Student: The survival condition says that a semipolar facet between c and m lasts only if v_q < v_c cos q + v_m sin q. A faster facet should then shrink to nothing and leave a sharp edge. Why should a facet about to vanish grow at the same rate as a wide one?

Lecturer: That is the assumption to examine, so let us find where it enters. Cut a convex island perpendicular to the edge between its top c face and an m face. My premises are that all faces stay flat, that c and m remain present, and that the edge is straight and much longer than the facet is wide. Put x along the m normal and z along the c normal. The three faces are z = h_c, x = h_m and x sin q + z cos q = h_q, with 0 < q < 90°. Each normal growth rate is the time derivative of its h, and v_c and v_m are positive constants.

The facet meets c at x₁ = (h_q − h_c cos q)/sin q and m at z₁ = (h_q − h_m sin q)/cos q. Its width is L = (h_m − x₁)/cos q, or

L = (h_c cos q + h_m sin q − h_q)/(sin q cos q). (1)

Differentiating gives

dL/dt = (V − v_q)/(sin q cos q), with V = v_c cos q + v_m sin q. (2)

Student: That is geometry. It holds whatever v_q does.

Lecturer: Yes. The assumption enters when we integrate. If v_q is a constant v₀, independent of L, then

L = L₀ + ut, with u = (V − v₀)/(sin q cos q).

For u < 0 the facet vanishes at t₀ = L₀/|u|. For u = 0 it keeps its width while the island outgrows it. Say that it survives if its share of the outline, measured by L/(h_c + h_m), tends to a positive limit. That limit is u/(v_c + v_m), so survival requires v₀ < V.

Student: And how would a facet know its own width?

Lecturer: Through surface energy. Give the faces constant surface free energies γ_c, γ_m and γ_q, and take the crystal unstrained, with no separate energy for its edges. Advance the facet by δh at fixed h_c and h_m. The c face gains a width δh/sin q, the m face gains δh/cos q, and by (1) the facet loses δh/(sin q cos q). Per unit length of edge the surface energy changes by

δE = Δγ δh/(sin q cos q), with Δγ = γ_c cos q + γ_m sin q − γ_q.

Here Δγ is the energy per area by which a staircase of c and m steps exceeds the flat facet. Take it positive for now. The advance adds L δh/Ω formula units per unit length, where Ω is the volume of one. Dividing δE by that number, the facet's chemical potential exceeds that of the bulk crystal by

μ = ΩΔγ/(L sin q cos q). (3)

Student: A chemical potential isn't a growth rate. And why do you spare c and m?

Lecturer: The same construction for c or m divides a fixed energy per area by that face's width. I take the limit of wide c and m faces, so their rates stay constant.

For the rate I need a kinetic premise. Let the gas have a uniform, constant supersaturation ratio S > 1 with respect to the bulk crystal, and let no material diffuse between faces. Attachment is proportional to S, and detachment to exp(μ/k_BT), with T the temperature and k_B Boltzmann's constant. With a rate constant K,

v_q = K[S − exp(λ/L)], with λ = ΩΔγ/(k_BT sin q cos q). (4)

A wide facet grows at v₀ = K(S − 1). To first order in λ/L,

v_q = v₀(1 − ℓ/L), with ℓ = λ/(S − 1),

and (2) becomes

dL/dt = u + b/L, with b = v₀ℓ/(sin q cos q). (5)

The facet widens when v₀(1 − ℓ/L) < V. To first order in ℓ/L this reads

v₀ < V(1 + ℓ/L). (6)

So the first correction raises the threshold by the fraction ℓ/L. If you leave (4) unexpanded, the threshold is V/(1 − f), where f = [exp(λ/L) − 1]/(S − 1), provided f < 1.

Student: But ℓ/L dies away as the facet grows. It can't matter at long times.

Lecturer: That presumes the facet grows. For u > 0 you are right: L increases without bound and dL/dt tends to u. For u = 0, equation (5) gives L² = L₀² + 2bt, so the facet widens although its share tends to zero. For u < 0 the right side of (5) is negative above, and positive below, the width

L* = b/|u| = ℓv₀/(v₀ − V). (7)

Narrowing slows the facet until its rate equals V, and it then travels with the edge. Separating variables in (5), from L₀ > L*,

t = {L₀ − L + L* ln[(L₀ − L*)/(L − L*)]}/|u|. (8)

This time diverges as L approaches L*. The facet that was due to vanish settles at a finite width.

Student: Finite could still mean less than an atom. How wide is it for {10-11} on an InN island at 550 °C?

Lecturer: Take a model wurtzite island with assumed parameters throughout, so the results are the model's and not measured properties of InN. Assume a lattice constant a = 0.35 nm and an axial ratio r = 1.6. The {10-11} plane has tan q = 2r/√3, so q = 61.6°. With two formula units per cell, Ω = √3 r a³/4 = 0.0297 nm³. Assume also Δγ = 0.2 J/m² and S = 1.5.

At T = 823 K this gives λ = 1.25 nm and ℓ = 2.50 nm. The threshold rises by these amounts:

L = 20 nm: 12.5 % to first order, 14.8 % unexpanded.
L = 50 nm: 4.99 % to first order, 5.33 % unexpanded.
L = 200 nm: 1.25 % to first order, 1.27 % unexpanded.

Now assume v_c = 0.1 nm/s, v_m = 0.05 nm/s and v₀ = 0.1 nm/s. Then V = 0.0916 nm/s, and the facet is too fast by 9.2 %. Start it at L₀ = 100 nm. At constant rate it vanishes after 4970 s. At that moment (8) leaves it 45.0 nm wide, on its way to L* = 29.6 nm, or about 85 lattice constants. The factor v₀/(v₀ − V) in (7) magnifies ℓ by 11.9.

How does a facet that is too fast escape vanishing? The plot follows its width in time from L₀ = 100 nm, with v₀ = 0.1 nm/s and V = 0.0916 nm/s, once at constant rate and once by (8) with ℓ = 2.50 nm. The straight line reaches zero at t₀ = 4970 s, whereas the curve from (8) falls more slowly from the start and levels off towards L* = 29.6 nm.

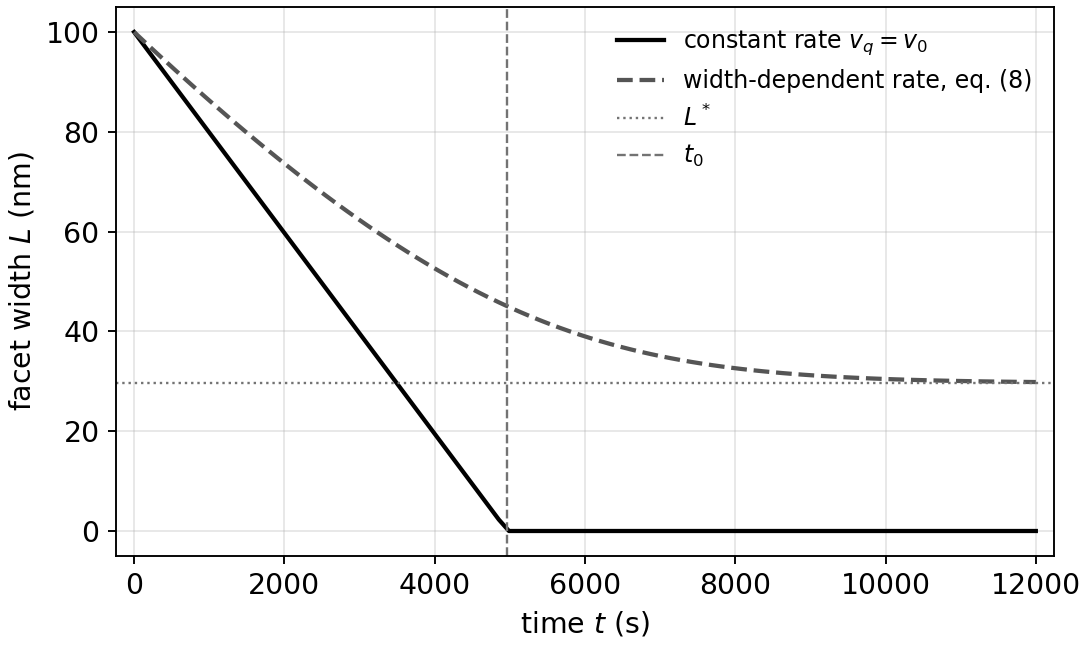

Student: You got L* from a truncated exponential. Does it outlast the full one?

Lecturer: Set v_q = V in (4). The stationary width is

L_s = λ/ln(1 + ε), with ε = (S − 1)(1 − V/v₀). (9)

For small ε this is λ/ε + λ/2 + …, and λ/ε is L*. In the model L_s = 30.3 nm, which exceeds L* by 2.1 %.

Student: You also chose the sign of Δγ. Suppose it is negative.

Lecturer: Keep the facet flat by premise. Then λ < 0, and the rate (4) rises from v₀ towards KS as the facet narrows. If v₀ < V < KS, equation (9) again gives a positive width, but now an unstable one: wider facets widen, and narrower ones vanish although they satisfy v₀ < V. Reversing the sign of our Δγ and assuming v₀ = 0.08 nm/s puts this critical width at 16.6 nm.

Student: Then what is left of the original condition?

Lecturer: A positive limiting share requires L to grow without bound. For either sign of Δγ, equation (4) then gives v_q → v₀, and the share tends to u/(v_c + v_m). So v₀ < v_c cos q + v_m sin q remains necessary for survival, with v₀ the rate of the wide facet. The mere presence of a facet does not imply the inequality, because for Δγ > 0 a facet that is too fast stays on the edge at the width (9).